# Triangular and rectangular interferometer meshes and the minimum depth

## Premises and conventions

A mesh has $N\ge 3$ parallel single-mode waveguides, numbered $1,\dots,N$. Light of one frequency and one polarization crosses it once, without reflection, and until the illustration also without loss. The amplitudes obey $a_{\rm out}=Ua_{\rm in}$ with $U$ unitary, and the same matrix transforms the amplitudes of a single photon. In a matrix product the rightmost factor acts first. Time dependence is $e^{-i\omega t}$, so added optical path gives a positive phase.

Block $m$ joins the neighbouring modes $m$ and $m+1$. It consists of an input phase $\phi$ on mode $m$, a balanced coupler, an internal phase $\theta$ on mode $m$, and a second balanced coupler. With

$$B=\frac{1}{\sqrt2}\begin{pmatrix}1&i\\ i&1\end{pmatrix},\qquad s=\sin\frac\theta2,\qquad c=\cos\frac\theta2,$$

multiplication gives

$$T_m(\theta,\phi)=B\begin{pmatrix}e^{i\theta}&0\\0&1\end{pmatrix}B\begin{pmatrix}e^{i\phi}&0\\0&1\end{pmatrix}=ie^{i\theta/2}\begin{pmatrix}e^{i\phi}s&c\\ e^{i\phi}c&-s\end{pmatrix}.\tag{1}$$

On all other modes $T_m$ is the identity. The ranges $0\le\theta\le\pi$ and $0\le\phi<2\pi$ are used.

A layer is a set of blocks of which no two share a mode. The depth is the number of layers. A final column of $N$ output phases is available and is not counted in the depth. A mesh is universal if its settings reach every $N\times N$ unitary matrix.

**Claim.** Every $N\times N$ unitary matrix is a product of $N(N-1)/2$ blocks and a diagonal matrix of output phases. The triangular layout has depth $2N-3$ and the rectangular layout has depth $N$. No universal mesh of these blocks has a depth below $N$.

## Nulling one matrix element

**From the right.** Multiplying a matrix by $T_m^\dagger$ from the right mixes columns $m$ and $m+1$. Let a row have the elements $u,v$ in these columns. By (1), its new element in column $m$ is

$$-ie^{-i\theta/2}\left(e^{-i\phi}s\,u+c\,v\right).$$

It vanishes for

$$\tan\frac\theta2=\frac{|v|}{|u|},\qquad \phi=\arg u-\arg v+\pi.\tag{2}$$

**From the left.** Multiplying by $T_m$ from the left mixes rows $m$ and $m+1$. Let a column have the elements $x,y$ in these rows. Its new element in row $m+1$ is $ie^{i\theta/2}(e^{i\phi}c\,x-s\,y)$, which vanishes for

$$\tan\frac\theta2=\frac{|x|}{|y|},\qquad \phi=\arg y-\arg x.\tag{3}$$

If one of the two elements is zero, $\phi$ is free and $\theta$ is $0$ or $\pi$, as the ratio requires. If both are zero, both phases are free. A solution therefore exists in every case.

## Nulling whole diagonals

Let diagonal $k$, with $k=1,\dots,N-1$, be the set of elements $(r,q)$ with row $r=N-k+q$ and column $q=1,\dots,k$. Diagonal 1 is the lower left corner, and the $N-1$ diagonals together fill the part below the main diagonal. Suppose diagonals $1,\dots,k-1$ are already zero. Diagonal $k$ can be nulled in two ways.

**Column sweep.** Take $q=k,k-1,\dots,1$ and null $(r,q)$ from the right with block $m=q$. In a row $r'>r$, the element in column $q$ has $r'-q\ge N-k+1$ and lies on an earlier diagonal. The element in column $q+1$ has $r'-q-1\ge N-k$, so it lies on an earlier diagonal or was nulled in the preceding step. Both are zero, and mixing them leaves them zero. In rows up to $r$, the two columns hold no element nulled before.

**Row sweep.** Take $q=1,2,\dots,k$ and null $(r,q)$ from the left with block $m=r-1=N-k+q-1$. In a column $q'<q$, the element in row $r$ lies on an earlier diagonal. The element in row $r-1$ has $r-1-q'\ge N-k$, so it lies on an earlier diagonal or was nulled in the preceding step. Both remain zero. In columns from $q$ on, the two rows hold no element nulled before.

After all sweeps the matrix is upper triangular and still unitary. Its first column has one nonzero element, of modulus 1. Since the first row has norm 1, its other elements vanish. Repeating this for the remaining rows and columns shows that the matrix is a diagonal matrix $D$ of phases. The number of blocks used is

$$\sum_{k=1}^{N-1}k=\frac{N(N-1)}2.\tag{4}$$

## Reordering blocks into layers

Blocks without a common mode commute. Consider two orderings of the same blocks in which every pair with a common mode has the same relative order. Exchanging adjacent commuting blocks turns one ordering into the other, so both products are equal. A sequence may thus be sorted into layers if pairs with a common mode keep their order.

## The triangular layout

Use column sweeps for every $k$. Then $U$ times all the factors $T_m^\dagger$ equals $D$. Moving these factors to the other side gives $U=D\,(\cdots T_1T_2\,T_1)$, where light meets the sweeps in the order $k=1,2,\dots,N-1$ and, within a sweep, the blocks $m=k,k-1,\dots,1$.

Assign block $m$ of sweep $k$ to the layer

$$\ell=2k-m.\tag{5}$$

Two different blocks in one layer have values of $m$ that differ by a nonzero even number, so they share no mode. For pairs with a common mode there are two cases:

- For equal $m$, a larger $k$ means a larger $\ell$.
- For blocks $m$ in sweep $k$ and $m+1$ in sweep $k'$, the layer difference is $\ell'-\ell=2(k'-k)-1$. It is positive for $k'>k$ and negative for $k'\le k$, in agreement with the order in which light meets them.

The sorting is therefore allowed. The largest value of (5) occurs at $k=N-1$, $m=1$ and equals $2N-3$.

Fewer layers cannot hold this sequence. The blocks $m=k$ of sweeps $k=1,\dots,N-1$, followed by the blocks $m=N-2,\dots,1$ of the last sweep, form a chain in which successive blocks share a mode. Its $(N-1)+(N-2)=2N-3$ blocks need different layers. The triangular depth is $2N-3$.

## The rectangular layout

Use column sweeps for odd $k$ and row sweeps for even $k$. Let $R$ be the product of the column-sweep blocks in the order in which light meets them, and let $L$ be the product of the row-sweep blocks, the first one applied standing rightmost. Then $LUR^\dagger=D$, hence

$$U=L^\dagger DR.\tag{6}$$

The inverse blocks in $L^\dagger$ are converted into ordinary blocks by moving the phases to the output. Let $D$ have the elements $d_1,d_2$ on modes $m,m+1$. Comparing the four matrix elements gives

$$T_m(\theta,\phi)^\dagger D=D'\,T_m(\theta,\phi'),\qquad e^{i\phi'}=\frac{d_1}{d_2},\tag{7}$$

$$d_1'=-e^{-i(\theta+\phi)}d_2,\qquad d_2'=-e^{-i\theta}d_2,\tag{8}$$

with the other elements of $D$ unchanged. Applying (7) to each factor of $L^\dagger$, from right to left, gives $U=D''L'R$, where $L'$ contains ordinary blocks on the same modes and in the same order as $L^\dagger$.

Assign the layers as follows:

- Odd $k$: $\ell=k+1-m$, for $m=k,\dots,1$.
- Even $k$: $\ell=2N-k-m$, for $m=N-1,\dots,N-k$.

In both cases $1\le\ell\le N$. The sum $\sigma=\ell+m$ is $k+1$ for odd $k$ and $2N-k$ for even $k$. It is even, and each even value from $2$ to $2N-2$ belongs to one sweep. The blocks thus fill the places of an $N\times(N-1)$ checkerboard with $\ell+m$ even.

Light meets the odd sweeps with increasing $k$. It then meets the even sweeps with decreasing $k$, because taking the adjoint of $L$ reverses their order. In both parts $\sigma$ increases from sweep to sweep, and within a sweep $m$ decreases while $\ell$ increases. Pairs with a common mode keep their order under sorting by $\ell$:

- For equal $m$, the order of $\sigma$ is the order of $\ell$.
- For $m'=m+1$, the difference $\ell'-\ell$ is odd. If it is positive, $\sigma'>\sigma$. If it is $-1$, both blocks are in one sweep and the one with smaller $\ell$ comes first. If it is $-3$ or less, $\sigma'<\sigma$.

Blocks in one layer have values of $m$ of equal parity and share no mode. For $N\ge3$ every layer from $1$ to $N$ contains a block, so the rectangular layout has depth $N$.

## The lower bound

Let a universal mesh have $M$ blocks in $d$ layers. Its settings are $2M$ block phases and $N$ output phases, and $U$ depends smoothly on them. The unitary matrices form a manifold of dimension $N^2$. By Sard's theorem, a smooth map from a space of lower dimension has an image of measure zero and cannot cover this manifold. Therefore

$$2M+N\ge N^2,\qquad M\ge\frac{N(N-1)}2.\tag{9}$$

**Odd $N$.** A layer holds at most $(N-1)/2$ blocks, so $M\le d(N-1)/2$. With (9), $d\ge N$.

**Even $N\ge4$.** A layer holds at most $N/2$ blocks, so (9) gives $d\ge N-1$. For $d=N-1$ every layer would have to contain $N/2$ blocks and cover all modes. Mode 1 can be paired with mode 2 alone, which leaves mode 4 as the partner of mode 3, and so on. All layers would then join the same pairs, and no light could pass from mode 1 to mode 3. Such a mesh is not universal, hence $d\ge N$.

The rectangular layout attains this bound, so the minimum depth is $N$. $\blacksquare$

## Numerical illustration

Consider a model of a silicon nitride mesh with 20 modes for single photons at a vacuum wavelength of 940 nm. By (4) it needs 190 blocks in either layout. The triangular depth is 37 and the rectangular depth is 20.

Let each block have an assumed loss of 0.1 dB, equal for both of its modes. The squared modulus of a path's contribution to the photon amplitude is then multiplied by $\eta^K$, where $K$ is the number of blocks on the path and $\eta$ is the power transmission of one block. A path meets at most one block per layer. Both layouts contain a path that meets one in every layer: the chain found above in the triangle, and the path alternating between blocks 1 and 2 in the rectangle. For these longest paths the factor is 0.427 in the triangle and 0.631 in the rectangle.

The step from depth to loss on the longest path is plotted against the number of modes, with the loss fixed at 0.1 dB per block; only integer $N$ correspond to meshes. The two layouts agree at $N=3$, where both depths are 3, and beyond it the triangle's factor falls with twice the slope of the rectangle's on the logarithmic scale. The vertical line marks the mesh with 20 modes.

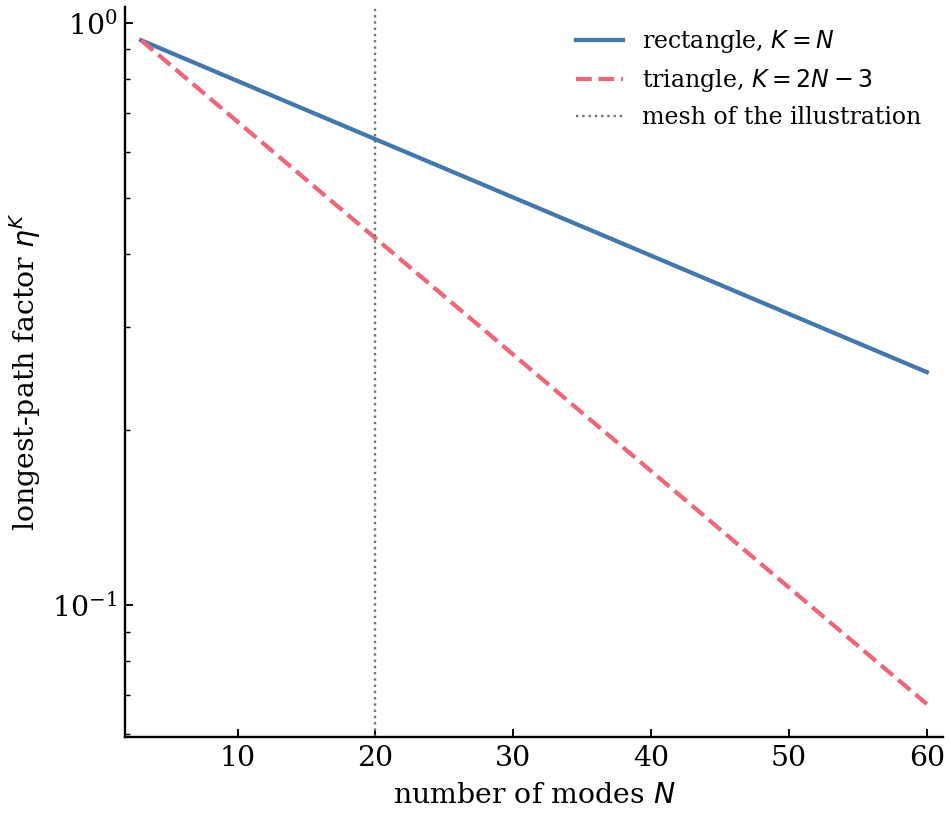

As a target take the discrete Fourier transform, $U_{rq}=e^{2\pi i(r-1)(q-1)/N}/\sqrt N$. The first step of the rectangular procedure nulls $U_{N1}$ with block 1 of layer 1. Here $u=1/\sqrt N$ and $v=e^{-2\pi i/N}/\sqrt N$, so (2) gives $\theta=\pi/2$ and $\phi=\pi+2\pi/N$, which is 3.46 rad. A phase shifter of assumed length 0.2 mm gives the phase $2\pi\,\Delta n\,L_{\rm h}/\lambda$, where $\Delta n$ is the change of effective index from the zero-phase setting and $L_{\rm h}$ is the length. The required changes are 0.00118 for $\theta$ and 0.00259 for $\phi$. These index changes and the path factors are results of the model with its assumed loss and length.